QUESTION

How broad is the energy distribution that Coulomb forces produce inside one thin electron beamlet? Behind an aperture array, my beamlet carries 0.5 nA at 5 kV and then crosses a field-free drift, whose length I assume to be 100 mm. I treat the electrons as points on a line, randomly spaced, with spacings that stay frozen during the drift. What distribution of energy changes follows, how does its width depend on current, length and voltage, and what fraction of the electrons changes energy by more than 1 meV?

ANSWER

The distribution is a symmetric stable law of index 1/2. Its width is proportional to I²L/V, and it has no finite variance. The problems below build this result piece by piece, and the last one puts in your numbers.

Conventions and premises: e > 0 is the elementary charge, m the electron mass, V the accelerating voltage and L the drift length. Mechanics is nonrelativistic and the forces are electrostatic. The electrons form a Poisson process on a line, with a mean number q per unit length. The line continues with the same q beyond both ends of the drift, and image charges and other beamlets are left out. W is the kinetic energy that one chosen electron gains in the laboratory frame, so W < 0 is a loss. E[...] denotes an average over the random positions.

PROBLEM 1. From spacing to energy

A chosen electron has a neighbour at distance z behind it. Both move forward at speed v, and z stays constant. Find the energy gained over the drift, and then write W for the whole line.

Solution. The neighbour behind pushes the chosen electron forward with the force

F = e²/(4πε₀z²).

With z frozen, this force is constant, and it acts along the laboratory path L. The work is therefore

FL = A/z², with A = e²L/(4πε₀).

A neighbour at the same distance ahead pushes backward and contributes −A/z². Summing over all neighbours gives

W = S₁ − S₂,
S₁ = Σ A/zᵢ² (electrons behind),
S₂ = Σ A/zⱼ² (electrons ahead).

In a Poisson process the numbers of points in separate intervals are independent. The presence of the chosen electron therefore leaves the others Poisson distributed with density q, and S₁ and S₂ are independent with the same distribution. One side can be treated first.

PROBLEM 2. The sum over one side

Find the Laplace transform E[exp(−σS)] of the one-sided sum S, for σ > 0.

Solution. Put N electrons independently and uniformly on a segment of length N/q that starts at the chosen electron. As N → ∞ at fixed q, this becomes the Poisson half-line. One electron contributes the average factor

1 − (q/N) ∫ [1 − exp(−σA/z²)] dz, with z from 0 to N/q.

The N electrons are independent, so the factor is raised to the power N. Since (1 − x/N)^N → exp(−x), the limit is

E[exp(−σS)] = exp(−qJ),
J = ∫ [1 − exp(−σA/z²)] dz, with z from 0 to ∞.

Substitute x = 1/z and write a = σA:

J = ∫ [1 − exp(−ax²)] x⁻² dx, with x from 0 to ∞.

Integrate by parts. The boundary term −[1 − exp(−ax²)]/x vanishes at both ends, which leaves

J = 2a ∫ exp(−ax²) dx = 2a · ½√(π/a) = √(πa).

Hence

E[exp(−σS)] = exp(−q√(πAσ)).

The right side tends to 1 as σ → 0, so S is finite with probability one. Its mean is infinite, because the slope of the transform diverges at σ = 0.

PROBLEM 3. The density of the one-sided sum

Show that S has the probability density

f(S) = ½ q√A · S^(−3/2) · exp(−πq²A/(4S)), for S > 0,

and compare it with the contribution of the nearest neighbour alone.

Solution. A Laplace transform fixes the distribution of a positive variable, so it suffices to transform f. With S = 1/r², the factor S^(−3/2) dS becomes 2 dr in magnitude, and

∫ exp(−σS) f(S) dS = q√A ∫ exp(−αr² − σ/r²) dr, with α = πq²A/4 and r from 0 to ∞.

Call the last integral K. Completing the square gives

αr² + σ/r² = (√α r − √σ/r)² + 2√(ασ).

The substitution r → √(σ/α)/r leaves the square unchanged and turns dr into √(σ/α) dr/r². Averaging the two forms of the integral produces

K = ½ exp(−2√(ασ)) ∫ [1 + √(σ/α)/r²] exp(−(√α r − √σ/r)²) dr.

With x = √α r − √σ/r, the bracket times dr equals dx/√α, and x runs from −∞ to ∞. So

K = ½√(π/α) exp(−2√(ασ)).

Inserting α, the prefactor is q√A · ½√(4/(q²A)) = 1, and the exponent is −q√(πAσ). This is the transform of Problem 2, so f is the density.

Now keep the nearest neighbour alone. Its distance has density q exp(−qz). With S = A/z², that is z = √(A/S), the density of its contribution is

½ q√A · S^(−3/2) · exp(−q√(A/S)).

For large S both exponentials tend to 1, and the two densities agree. The tail of the one-sided distribution is therefore the work of one close neighbour.

PROBLEM 4. Both sides together

Find the characteristic function φ(k) = E[exp(ikW)] for real k.

Solution. S is positive, so E[exp(−σS)] is analytic for Re σ > 0 and continuous up to the imaginary axis. The result of Problem 2 continues there with the principal square root. Setting σ = −ik gives

E[exp(ikS)] = exp(−q√(πA) √(−ik)).

Because W = S₁ − S₂ with independent terms,

φ(k) = E[exp(ikS₁)] · E[exp(−ikS₂)] = exp(−q√(πA) [√(−ik) + √(ik)]).

For k > 0 the two roots are √k exp(−iπ/4) and √k exp(iπ/4), and their sum is 2√k cos(π/4) = √(2k). For k < 0 the roots change places. Therefore

φ(k) = exp(−q√(2πA|k|)).

A direct calculation confirms the factor. Taking both sides of the line at once, the imaginary parts cancel, and

ln φ = −2q ∫ [1 − cos(kA/z²)] dz, with z from 0 to ∞.

For k > 0 put x = √(kA)/z and integrate by parts:

ln φ = −4q√(kA) ∫ sin(x²) dx = −4q√(kA) · √(2π)/4 = −q√(2πAk).

It is convenient to define one energy scale w₀:

φ(k) = exp(−√(w₀|k|)), w₀ = 2πq²A.

The exponent contains |k| to the power 1/2, which makes this a symmetric stable law of index 1/2.

PROBLEM 5. Density, tail and usable widths

Turn φ into a density p(W) and into the probability P(w) that |W| exceeds w. Find widths that remain finite.

Solution. Since φ is even, for w > 0

p(w) = (1/π) Re ∫ exp(ikw) exp(−√(w₀k)) dk, with k from 0 to ∞.

Rotate the path to k = iu with u > 0. In the first quadrant |exp(ikw)| ≤ 1, and the other factor is at most exp(−√(w₀|k|/2)), so the arc at infinity contributes nothing. On the new path √(w₀k) = (1 + i)√(w₀u/2). With s = √(w₀u/2) this gives

p(w) = (4/(πw₀)) ∫ s exp(−2ws²/w₀) exp(−s) sin s ds, with s from 0 to ∞.

At w = 0 the integral is ½, so the peak density is p(0) = 2/(πw₀).

Integrating p from w to ∞ and doubling for the two signs gives

P(w) = (4/π) ∫ exp(−2ws²/w₀) exp(−s) (sin s)/s ds, with s from 0 to ∞.

Three widths follow from numerical roots of these formulas:

• Half of the electrons have |W| below 1.28 w₀.
• Nine tenths have |W| below 57.3 w₀.
• The full width at half maximum is 0.447 w₀. It is well defined because symmetric stable densities have a single peak.

For the tail, use exp(−s)(sin s)/s < 1 for s > 0. The remaining Gaussian integral gives the bound

P(w) < √(2w₀/(πw)) = 2q√(A/w).

As w/w₀ → ∞, the Gaussian confines s to values near zero, where the omitted factor tends to 1. The bound then becomes the asymptotic form of P. It also has a direct meaning: √(A/w) is the distance at which a single neighbour transfers the energy w, and 2q√(A/w) is the mean number of neighbours within that distance on either side.

The mean of |W| equals the integral of P(w) over w from 0 to ∞. With P falling as w^(−1/2), this integral diverges, and so does the variance. Quantiles and the width at half maximum are finite, whereas a root-mean-square width does not exist in this model.

PROBLEM 6. Dependence on current, length and voltage

Express w₀ through I, L and V. Then find what happens if the neighbours are redrawn at random during the drift.

Solution. A current I at speed v means q = I/(ev), and the accelerating voltage gives ½mv² = eV. Thus

w₀ = 2π · I²/(e²v²) · e²L/(4πε₀) = I²L/(2ε₀v²) = mI²L/(4ε₀eV).

Every quantile is a fixed multiple of w₀, so every width scales as I²L/V. Doubling the current multiplies the widths by 4. Doubling the voltage halves them.

The linear dependence on L comes from the frozen spacings: the same neighbours act with the same force all the way. Suppose instead that the drift is split into n equal parts and that a fresh, independent set of neighbours is drawn for each part. Each part has the scale w₀/n. Characteristic functions of independent contributions multiply, so the square roots of the scales add:

√(w_total) = n√(w₀/n), hence w_total = n w₀.

Redrawing the neighbours widens the distribution by the factor n. Each new set offers another chance of a close neighbour, and close neighbours govern the tail.

PROBLEM 7. The beamlet behind the aperture array

Apply the law to I = 0.5 nA, V = 5 kV and the assumed L = 100 mm. Find the widths and the fraction with |W| > 1 meV, and check the premises of frozen spacings and of a line.

Solution. First the line itself:

• Speed, from ½mv² = eV: v = 4.19 × 10⁷ m/s.
• Line density: q = I/(ev) = 74.4 electrons per metre.
• Mean spacing: 1/q = 13.4 mm.
• Mean number of electrons in the drift: qL = 7.44.

The energy scale is

w₀ = mI²L/(4ε₀eV) = 5.01 × 10⁻⁶ eV.

With the factors of Problem 5:

• Half of the electrons change energy by less than 6.43 × 10⁻⁶ eV.
• Nine tenths change energy by less than 2.87 × 10⁻⁴ eV.
• The full width at half maximum is 2.24 × 10⁻⁶ eV.

For the threshold of 1 meV, the integral for P gives a fraction of 5.49 % of the electrons, gains and losses together. The bound 2q√(A/w) gives 5.65 %. A single neighbour transfers this energy from a distance of 0.379 mm.

The plot below shows the fraction P(w) and its bound 2q√(A/w) against the threshold w, for I = 0.5 nA, V = 5 kV and L = 100 mm. At the median of |W| the bound lies clearly above the full result, whereas at 1 meV the two curves nearly coincide, so the given threshold lies in the tail set by single close neighbours.

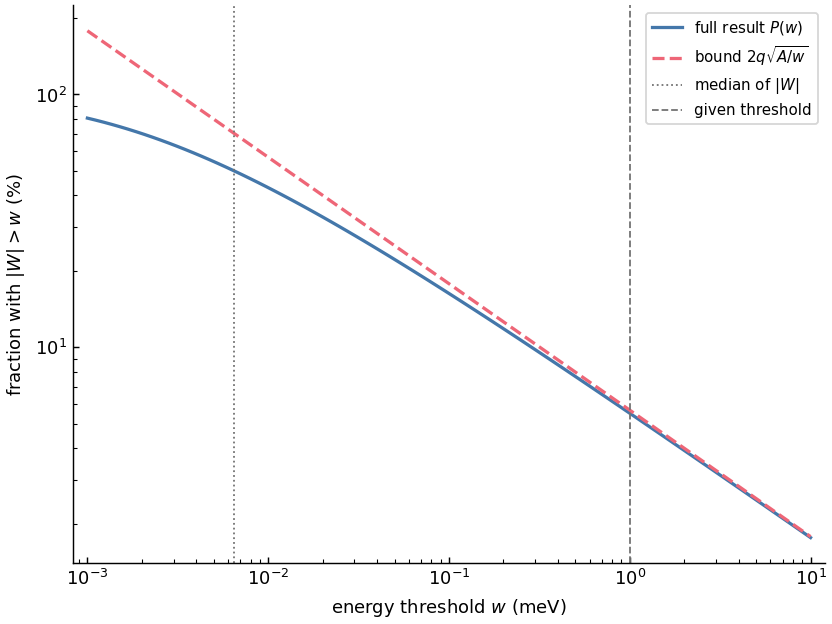

Next, the frozen spacing. Two electrons at initial distance z repel each other, and their relative acceleration starts at 2F/m. The repulsion weakens as they separate, so during the flight time L/v an isolated pair that starts with equal velocities moves apart by at most

Δz = (F/m)(L/v)² = AL/(mv²z²).

Require Δz/z to be no more than η = 1 %. This holds for all distances above

z₁ = [AL/(mv²η)]^(1/3) = 0.0524 mm.

At z₁ the pair force falls by at most 1.97 % during the drift. The chance of a neighbour within z₁ on either side is 1 − exp(−2qz₁) = 0.777 %. One neighbour at z₁ transfers A/z₁² = 52.4 meV, which lies above the threshold of 1 meV. The distance that belongs to the threshold is thus larger than z₁, and a pair at that distance meets the frozen-spacing criterion.

Last, the line. Let two electrons be offset sideways by at most ρ, with an assumed ρ = 0.005 mm. The axial force is then the line value times (1 + ρ²/z²)^(−3/2). This factor rises with z, so for all z ≥ z₁ the axial force falls short of the line value by at most 1.35 %.

The scaling law also answers the reverse question. At the same V and L, the median of |W| reaches 1 meV when the current is

I = 0.5 nA · √(1 meV / median) = 6.23 nA.

So the energy change in this model beamlet follows

φ(k) = exp(−√(w₀|k|)), w₀ = mI²L/(4ε₀eV) = 5.01 × 10⁻⁶ eV,

with a narrow centre set by w₀ and a tail, falling as w^(−1/2), set by single close neighbours.